# Response of the valley splitting at a buried-oxide interface

An electron in an undoped silicon-on-insulator film at 1 K is pulled against the buried oxide by a back bias. Valley coupling at the interface splits each of its subbands into two levels, a distance $\Delta$ apart.

**Question.** In which direction, and by how much, does $\Delta$ move if we

- (a) double the back bias,
- (b) double the thickness of the buried oxide,
- (c) raise the barrier,
- (d) halve the confinement mass,
- (e) put the electron in the second subband,
- (f) double the valley coupling,
- (g) double the temperature?

One quantity changes at a time, and all other model parameters stay fixed.

## Model

The interface is the plane $z=0$, with the buried oxide at $z<0$ and silicon at $z>0$. The elementary charge is $q>0$.

**Field.** The film has thickness $t$ = 30 nm. It lies between a buried oxide of $t_b$ = 20 nm and a front oxide of $t_f$ = 5 nm, each backed by a gate. The back gate is at $U$ = 1 V relative to the front gate, measured from flat band. We take the stack to be free of charge and omit the electron's own field. Continuity of the displacement makes the oxide field $\varepsilon_{\rm Si}/\varepsilon_{\rm ox}$ times the silicon field $F$. Adding the voltage drops gives

$$F=\frac{U}{t+(\varepsilon_{\rm Si}/\varepsilon_{\rm ox})(t_b+t_f)}. \tag{1}$$

We use $\varepsilon_{\rm Si}$ = 11.7 (compiled value for 300 K, Ioffe Institute), assumed to hold at the working temperature, and an assumed $\varepsilon_{\rm ox}$ = 4. Then $F$ = 9.70 mV/nm.

**Confinement.** The envelope function $\psi(z)$ obeys

$$H_0=\frac{p^2}{2m}+V(z),\qquad V(z)=\begin{cases}V_0,&z<0,\\ qFz,&z>0.\end{cases}$$

The barrier-side field is dropped from $V(z)$, and both media are taken as semi-infinite in the wave equation. We assume a step $V_0$ = 3 eV and the same mass on both sides, $m$ = 0.9 free-electron masses.

**Valleys.** The model keeps two equivalent valleys, with opposite wave vectors along $z$, coupled by a contact term:

$$H=\begin{pmatrix}H_0&v\,\delta(z)\\ v^*\delta(z)&H_0\end{pmatrix}.$$

We assume $|v|$ = 0.05 eV nm and treat it as independent of $V_0$, $m$ and $F$. All splittings below belong to this model and its assumed parameters.

## The linear law

The constant matrix that multiplies $\delta(z)$ has eigenvalues $\pm|v|$. In its eigenbasis the problem separates into $H_0\pm|v|\delta(z)$. First-order perturbation theory then gives $\Delta=2|v|\,|\psi(0)|^2$, where $\psi$ is a normalised bound state of $H_0$ with energy $E<V_0$.

The interface density follows from force balance. In a bound state $\langle[H_0,p]\rangle=0$. With equal masses the kinetic term commutes with $p$, so $\langle dV/dz\rangle=0$. The derivative consists of $-V_0\delta(z)$ at the step and $qF$ in the silicon. Hence

$$V_0|\psi(0)|^2=qF(1-P), \tag{2}$$

where $P$ is the probability of finding the electron in the barrier. There $\psi=\psi(0)e^{\kappa z}$ with $\kappa=\sqrt{2m(V_0-E)}/\hbar$, so $P=|\psi(0)|^2/2\kappa$. Inserting this in (2) gives $P=qF/(2\kappa V_0+qF)$. For $P\ll1$,

$$\Delta=\frac{2|v|\,qF}{V_0}. \tag{3}$$

The premises of (3) are a single sharp step, equal masses, a uniform field in the silicon, a flat barrier, $P\ll1$ and first order in $v$. For the starting parameters it gives $\Delta$ = 0.323 meV.

## Predictions by reasoning

**(a) Double bias: $\Delta$ doubles.** By (1) the field pulls twice as hard. The step must push back twice as hard, and its force is $V_0|\psi(0)|^2$, so the interface density doubles.

**(b) Double buried oxide: $\Delta$ falls, by less than half.** The same voltage drops over a thicker stack. The film and the front oxide keep their terms in the denominator of (1), so the denominator less than doubles. Field and splitting are multiplied by 0.638.

**(c) Higher barrier: $\Delta$ falls.** A taller step supplies the same force with less density at the interface. Raising it to an assumed 4 eV multiplies $\Delta$ by 0.750.

**(d) Half the mass: no change.** The mass is absent from (3) because two effects cancel. The state spreads over the length $\ell=(\hbar^2/2mqF)^{1/3}$. For $E\ll V_0$ its slope at the interface approaches that of a normalised state at a hard wall, $|\psi'(0)|^2=\ell^{-3}\propto m$. A lighter electron thus has a smaller slope, but it also penetrates further, since $\kappa^2\propto m$. In $|\psi(0)|^2=|\psi'(0)|^2/\kappa^2$ the mass drops out.

**(e) Second subband: no change.** The state extends further into the film, but a uniform field pulls on it with the same force. The interface density is therefore the same.

**(f) Double coupling: $\Delta$ doubles.** At first order the envelope is unchanged and the matrix element is proportional to $|v|$.

**(g) Double temperature: no change.** With the parameters fixed, $H$ does not contain the temperature. The upper level does become more populated.

## Calculation to all orders in the coupling

In the silicon the decaying solution is the Airy function $\mathrm{Ai}(z/\ell-x)$, with $x=E/(qF\ell)$. Integrating the wave equation across $\pm|v|\delta(z)$ gives

$$\frac{\psi'(0^+)}{\psi(0)}=\kappa\pm g,\qquad g=\frac{2m|v|}{\hbar^2}.$$

The levels are therefore the roots $x_\pm$ of

$$\frac{\mathrm{Ai}'(-x)}{\mathrm{Ai}(-x)}=\sqrt{\frac{V_0}{qF\ell}-x}\;\pm\; g\ell, \tag{4}$$

and $\Delta=qF\ell\,(x_+-x_-)$ for each subband.

For the starting parameters $\ell$ = 1.63 nm. With $g=0$ the lowest root gives $E$ = 35.9 meV and $P$ = 1.9 × 10⁻⁴, which meets the premise $P\ll1$. In all cases tabulated below, the classical turning point $E/qF$ lies within 6.6 nm of the interface, inside the 30 nm film.

The leading departure from (3) follows from the matching condition. If $\kappa-g\gg\sqrt{2mE}/\hbar$, the silicon-side envelope extrapolates linearly to zero at $z=-1/(\kappa\pm g)$. It behaves as if a hard wall stood there, which lowers the level by $qF/(\kappa\pm g)$ relative to a wall at $z=0$. The two levels then differ by $2gqF/(\kappa^2-g^2)$. With $\kappa^2\approx2mV_0/\hbar^2$,

$$\Delta\approx\frac{2|v|\,qF}{V_0}\,\frac{1}{1-\eta},\qquad \eta=\frac{2m|v|^2}{\hbar^2V_0}. \tag{5}$$

First order in $v$ thus requires $\eta\ll1$. The starting value is $\eta$ = 0.0197.

The plot below shows the splitting of the lowest subband against $|v|$ from (3), (4) and (5), at fixed $F$ = 9.70 mV/nm, $V_0$ = 3 eV and $m$ = 0.9 free-electron masses. The three curves nearly coincide at the starting coupling of 0.05 eV nm. As $\eta\propto|v|^2$ grows, the full result (4) bends upward from the linear law, while (5) follows it closely.

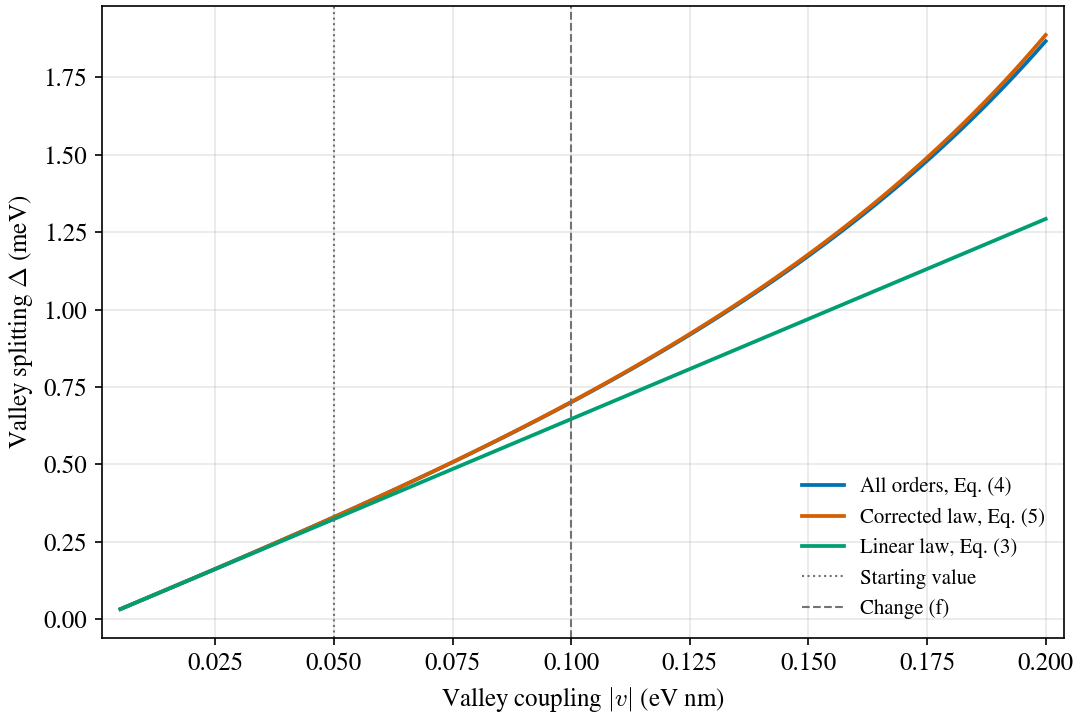

In the table, each ratio is the changed splitting divided by the starting splitting from the same equation.

| Change | Ratio from (3) | Ratio from (5) | Ratio from (4) | $\Delta$ from (4), meV |
|---|---|---|---|---|
| None | 1 | 1 | 1 | 0.330 |
| (a) Double bias | 2 | 2 | 1.999 | 0.659 |
| (b) Double buried oxide | 0.638 | 0.638 | 0.638 | 0.210 |
| (c) Higher barrier | 0.750 | 0.746 | 0.746 | 0.246 |
| (d) Half the mass | 1 | 0.990 | 0.990 | 0.326 |
| (e) Second subband | 1 | 1 | 1.000 | 0.329 |
| (f) Double coupling | 2 | 2.128 | 2.126 | 0.701 |

Equation (5) reproduces every splitting from (4) to within 0.17 %, so $\eta$ accounts for the pattern of departures from the linear law:

- Changes (a), (b) and (e) leave $\eta$ unchanged. Their ratios from (4) match the predictions of (3) to within 0.04 %.
- Changes (c) and (d) reduce $\eta$, so their ratios fall below the predictions. Halving the mass lowers $\Delta$ by 0.99 %.
- Change (f) quadruples $\eta$, so the splitting more than doubles. It exceeds twice the starting value by 6.3 %.

## Temperature and occupation

For a single electron in thermal equilibrium, with the same in-plane dispersion in both levels, the ratio of upper to lower occupation within a subband is

$$r=e^{-\Delta/k_BT}.$$

With $\Delta$ from (3) and $k_BT$ = 0.0862 meV, the starting value is $r$ = 0.0235. Change (g) replaces $r$ by its square root, 0.153. Change (a) squares it, giving 5.5 × 10⁻⁴. Because (1) and (3) make $r$ a function of $U/T$, doubling the back bias along with the temperature restores the starting occupation.